Dear colleague,

A cell-removal Monte Carlo code can roughen an etch front that ought to stay flat. Suppose that independent columns of cells of height $a$ lose one cell after every $m$ effective hits, and that the hits are Poisson distributed. The rms roughness at mean depth $D$ is then

$$\sigma\simeq\sqrt{\frac{aD}{m}}\qquad\text{for } D\gg a \text{ and } D\gg ma .$$

Below I derive this law, bound its error, and find the first correction. I then apply it to a SiGe recess.

## Premises and conventions

1. The etched material is divided into columns that run along the etch direction. For a lateral recess they lie horizontally, and "depth" means the length removed from the original face. Each column is a stack of cells of height $a$, long enough not to run out.
2. The effective hits on a column form a Poisson process with constant rate $\nu$, the same for every column. An effective hit is one that advances the removal counter by one. After time $t$ the number of hits $N$ has mean $\mu=\nu t$ and probabilities
$$P(N=n)=e^{-\mu}\frac{\mu^n}{n!},\qquad n=0,1,2,\dots$$
3. The exposed cell carries a counter that starts at zero. At the $m$-th hit the cell is removed, and the next cell starts with its own counter at zero. The integer $m\ge 1$ is the same for all cells.
4. Columns are independent. A column's hits do not depend on the depth of its neighbours, and no counter is shared.
5. The process to be represented is continuous removal under the same uniform flux. Its front is flat, so its roughness is zero, and any roughness in the simulation belongs to the algorithm.

I write $H$ for the depth of one column, $D=\langle H\rangle$ for its mean, and $\sigma$ for its standard deviation. Angle brackets denote the average over the hit statistics.

## The spread in the number of hits

For any function $f$ that grows no faster than a power of $n$, the factor $n$ cancels against the factorial:

$$\langle N f(N)\rangle=\sum_{n=1}^{\infty} f(n)\,e^{-\mu}\frac{\mu^{n}}{(n-1)!}=\mu\,\langle f(N+1)\rangle. \tag{1}$$

The choice $f=1$ gives $\langle N\rangle=\mu$. The choice $f(N)=N$ gives $\langle N^2\rangle=\mu(\mu+1)$. Subtracting the squared mean leaves

$$\operatorname{Var}N=\mu .$$

## From hits to depth

After $N$ hits, the column has lost as many cells as there are complete groups of $m$ hits. Let $R$ be the number of hits left over on the exposed cell, so that $R=N \bmod m$ and $0\le R\le m-1$. Then

$$H=a\left\lfloor\frac{N}{m}\right\rfloor=\frac{a}{m}\,(N-R). \tag{2}$$

This splits the depth into two parts. The first, $aN/m$, is what the column would have lost if each hit removed a slice of thickness $a/m$. The second, $aR/m$, is damage already counted but not yet turned into removal. With $\rho=\langle R\rangle$, the mean of equation (2) is

$$D=\frac{a}{m}(\mu-\rho),\qquad\text{or}\qquad \mu=\frac{mD}{a}+\rho,\qquad 0\le\rho\le m-1. \tag{3}$$

## The square-root law and a bound on its error

Standard deviations obey the triangle inequality: those of two random variables differ by no more than the standard deviation of their difference. I apply this to $H$ and $aN/m$, whose difference is $-aR/m$.

The spread of $R$ is limited by its range. A variance is the smallest mean square deviation from any fixed point. Taking the midpoint $(m-1)/2$, from which $R$ is never farther than $(m-1)/2$, we get $\operatorname{Var}R\le (m-1)^2/4$. Since the standard deviation of $aN/m$ is $a\sqrt{\mu}/m$,

$$\left|\sigma-\frac{a\sqrt{\mu}}{m}\right|\le\frac{a(m-1)}{2m}. \tag{4}$$

Next I replace $\mu$ by the mean depth. Equation (3) gives

$$\frac{a\sqrt{\mu}}{m}=\sqrt{\frac{aD}{m}+\frac{a^2\rho}{m^2}} .$$

For non-negative $x$ and $y$, $\sqrt{x}\le\sqrt{x+y}\le\sqrt{x}+\sqrt{y}$. The right-hand side therefore exceeds $\sqrt{aD/m}$ by at most $a\sqrt{\rho}/m\le a\sqrt{m-1}/m$. Combining this with inequality (4), and writing $s=\sqrt{m-1}$ so that $m=s^2+1$, we find

$$\left|\sigma-\sqrt{\frac{aD}{m}}\right|\le a\,\frac{s^2/2+s}{s^2+1}<a. \tag{5}$$

The last step holds because the denominator exceeds the numerator by

$$\frac{s^2}{2}-s+1=\frac{(s-1)^2+1}{2}>0 .$$

So under the premises the square-root law misses the true rms by less than one cell height, whatever the depth and whatever $m$. Dividing inequality (5) by $\sqrt{aD/m}$ shows that the relative error is below $\sqrt{ma/D}$. It tends to zero when $D/(ma)$ grows without limit. For fixed $m$, this is the limit of a depth much larger than a cell. If $m$ is raised as well, the depth must remain large compared with $ma$.

## The same law read as a spread in time

Ask when a column reaches a depth of $K$ cells. It must receive $mK$ hits. The waiting times between Poisson hits are independent and exponentially distributed, each with mean $1/\nu$ and variance $1/\nu^2$. The arrival time therefore has variance $mK/\nu^2$ and standard deviation $\sqrt{mK}/\nu$.

Each hit contributes $a/m$ on average over complete cells, so the long-time speed of the front is $a\nu/m$. Multiplying the spread in time by this speed gives

$$\frac{a\nu}{m}\cdot\frac{\sqrt{mK}}{\nu}=a\sqrt{\frac{K}{m}}=\sqrt{\frac{aD}{m}},\qquad D=Ka .$$

This shows what $m$ does. A cell that needs several hits averages over several waiting times, and its removal time has a relative spread of $1/\sqrt m$.

## The first correction

The bound (5) does not give the sign or size of the deviation. For these we need the statistics of the left-over hits $R$. The variance of equation (2) is

$$\sigma^2=\frac{a^2}{m^2}\left[\mu+\operatorname{Var}R-2\operatorname{Cov}(N,R)\right]. \tag{6}$$

**The covariance.** Apply equation (1) with $f(N)=N\bmod m$:

$$\operatorname{Cov}(N,R)=\mu\,\big\langle (N+1)\bmod m-N\bmod m\big\rangle .$$

One more hit raises the remainder by 1, unless $R=m-1$, in which case the remainder drops by $m-1$. Let $p_r=P(R=r)$. The average change is $(1-p_{m-1})-(m-1)p_{m-1}$, and so

$$\operatorname{Cov}(N,R)=\mu\,(1-m\,p_{m-1}). \tag{7}$$

The covariance vanishes if the remainder is uniformly distributed, for then $p_{m-1}=1/m$.

**The approach to uniformity.** For $m=1$, $R=0$ and there is nothing to show. For $m\ge2$, let $\omega=e^{2\pi i/m}$. The sum $\frac1m\sum_{k=0}^{m-1}\omega^{k(N-r)}$ equals 1 if $N-r$ is a multiple of $m$, and 0 otherwise, by the geometric series. Its average is therefore $p_r$. From the Poisson probabilities,

$$\langle\omega^{kN}\rangle=e^{-\mu}\sum_{n=0}^{\infty}\frac{(\mu\omega^k)^n}{n!}=e^{\mu(\omega^k-1)},$$

and hence

$$p_r=\frac1m+\frac1m\sum_{k=1}^{m-1}\omega^{-kr}e^{\mu(\omega^k-1)}. \tag{8}$$

Each term in the remaining sum has modulus $e^{-\mu[1-\cos(2\pi k/m)]}$. For $1\le k\le m-1$ we have $\cos(2\pi k/m)\le\cos(2\pi/m)$, so

$$\left|p_r-\frac1m\right|\le\frac{m-1}{m}\,e^{-\mu[1-\cos(2\pi/m)]}. \tag{9}$$

At fixed $m$ this falls exponentially with $\mu$. The covariance (7) carries one additional factor $\mu$, which the exponential overcomes, so it also tends to zero.

**The limiting moments.** For a uniform remainder,

$$\rho=\frac{m-1}{2},\qquad \operatorname{Var}R=\frac{(m-1)(2m-1)}{6}-\frac{(m-1)^2}{4}=\frac{m^2-1}{12}.$$

Insert these in equation (6) and eliminate $\mu$ by equation (3):

$$\sigma^2=\frac{aD}{m}+\frac{a^2}{m^2}\left[\frac{m-1}{2}+\frac{m^2-1}{12}\right]+\dots$$

The bracket has the common factor $(m-1)/12$, which leaves $6+(m+1)=m+7$. Thus

$$\sigma^2=\frac{aD}{m}+\frac{a^2(m-1)(m+7)}{12\,m^2}+\dots, \tag{10}$$

where the dots stand for terms that vanish exponentially as $\mu\to\infty$ at fixed $m$. The correction is a constant offset in the variance. It is zero for $m=1$ and positive for $m\ge2$. It does not grow with depth, whereas the leading term does.

## The roughness computed from one simulated face

Your code reports the roughness of a finite face with $M$ columns, measured about the mean depth $\bar H$ of that same face:

$$S^2=\frac1M\sum_{i=1}^{M}(H_i-\bar H)^2=\frac1M\sum_{i=1}^{M}(H_i-D)^2-(\bar H-D)^2 .$$

The first term averages to $\sigma^2$. The second averages to the variance of $\bar H$, which is $\sigma^2/M$ for independent columns. Therefore

$$\langle S^2\rangle=\left(1-\frac1M\right)\sigma^2 .$$

The subtraction of the face's own mean thus lowers the expected square by the fraction $1/M$. To compare runs with theory, average $S^2$ over the runs, divide by $1-1/M$, and take the root last.

## What changes when the grid or the removal rule changes

Three consequences follow, the first two within the range of the square-root law.

**Refinement at fixed $m$.** Here $\sigma\propto\sqrt a$. Halving the cell height at the same mean depth lowers the rms by a factor $\sqrt2$. A roughness that moves in this way with the grid cannot be a property of the flat continuum front in premise 5.

**Refinement at fixed removed volume per hit.** Let the cells be cubes, and let each hit account for a fixed volume $v$. Then $m=a^3/v$, with $a$ chosen to make this an integer, and

$$\sigma\simeq\sqrt{\frac{aD}{m}}=\frac{\sqrt{vD}}{a}.$$

Now a finer grid gives a rougher front, because each narrower column receives fewer hits. Compare instead the mean depth of a patch of fixed area $\mathcal A$, which contains $\mathcal A/a^2$ columns. Its variance is

$$\frac{\sigma^2a^2}{\mathcal A}\simeq\frac{vD}{\mathcal A},$$

and the cell size has dropped out. Under this rule, roughness values from different grids should be compared after averaging over the same area.

**Random removal instead of a counter.** Suppose that each effective hit removes the exposed cell with probability $1/m$, independently of earlier hits. By the thinning theorem for Poisson processes, the number of removed cells is itself Poisson distributed, with mean $\mu/m$. Then $D=a\mu/m$, and

$$\sigma_{\rm random}^2=a^2\,\frac{\mu}{m}=aD .$$

Both rules need $m$ hits per cell on average. The counter, however, remembers partial damage, and this lowers the leading rms by a factor $\sqrt m$ relative to random removal.

## Numerical illustration: a SiGe recess

Take a recess with mean depth $D=$ 50 nm and cells of height $a=$ 1 nm. The SiGe is treated as a uniform model material, and its cells are removed after an assumed $m=$ 10 effective hits. The numbers below are therefore those of the model.

By equation (3), with the uniform-remainder value of $\rho$, the mean number of effective hits per column is 504.5. The square-root law gives

$$\sigma\simeq\sqrt{\frac{aD}{m}},\quad\text{that is,}$$

**an artificial rms roughness of 2.24 nm**, or 4.47 percent of the recess depth.

With the offset in equation (10), the value becomes 2.264 nm. Summing the squared depth deviations directly over the Poisson probabilities gives 2.264 nm. The square-root law is thus low by 0.028 nm, within the one-cell bound (5). With random removal at the same mean depth and the same mean number of hits per cell, the rms would be 7.07 nm.

Random removal gives a rougher front than the counter at every mean depth plotted, by a factor $\sqrt m=$ 3.16 when the counter follows the square-root law. The curves show the rms roughness of both rules against $D$, with $a=$ 1 nm and $m=$ 10 held fixed, and the vertical line marks the recess of 50 nm. Both curves rise as $\sqrt D$, so the gap between them in nanometres widens as the recess deepens.

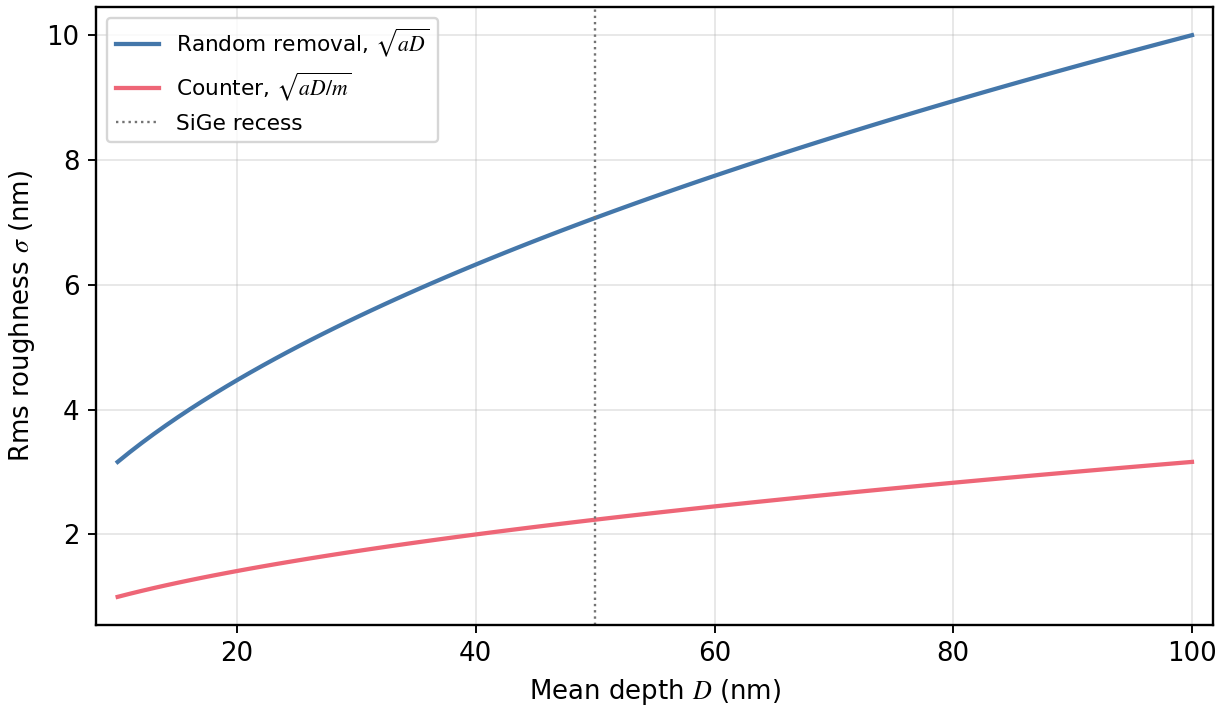

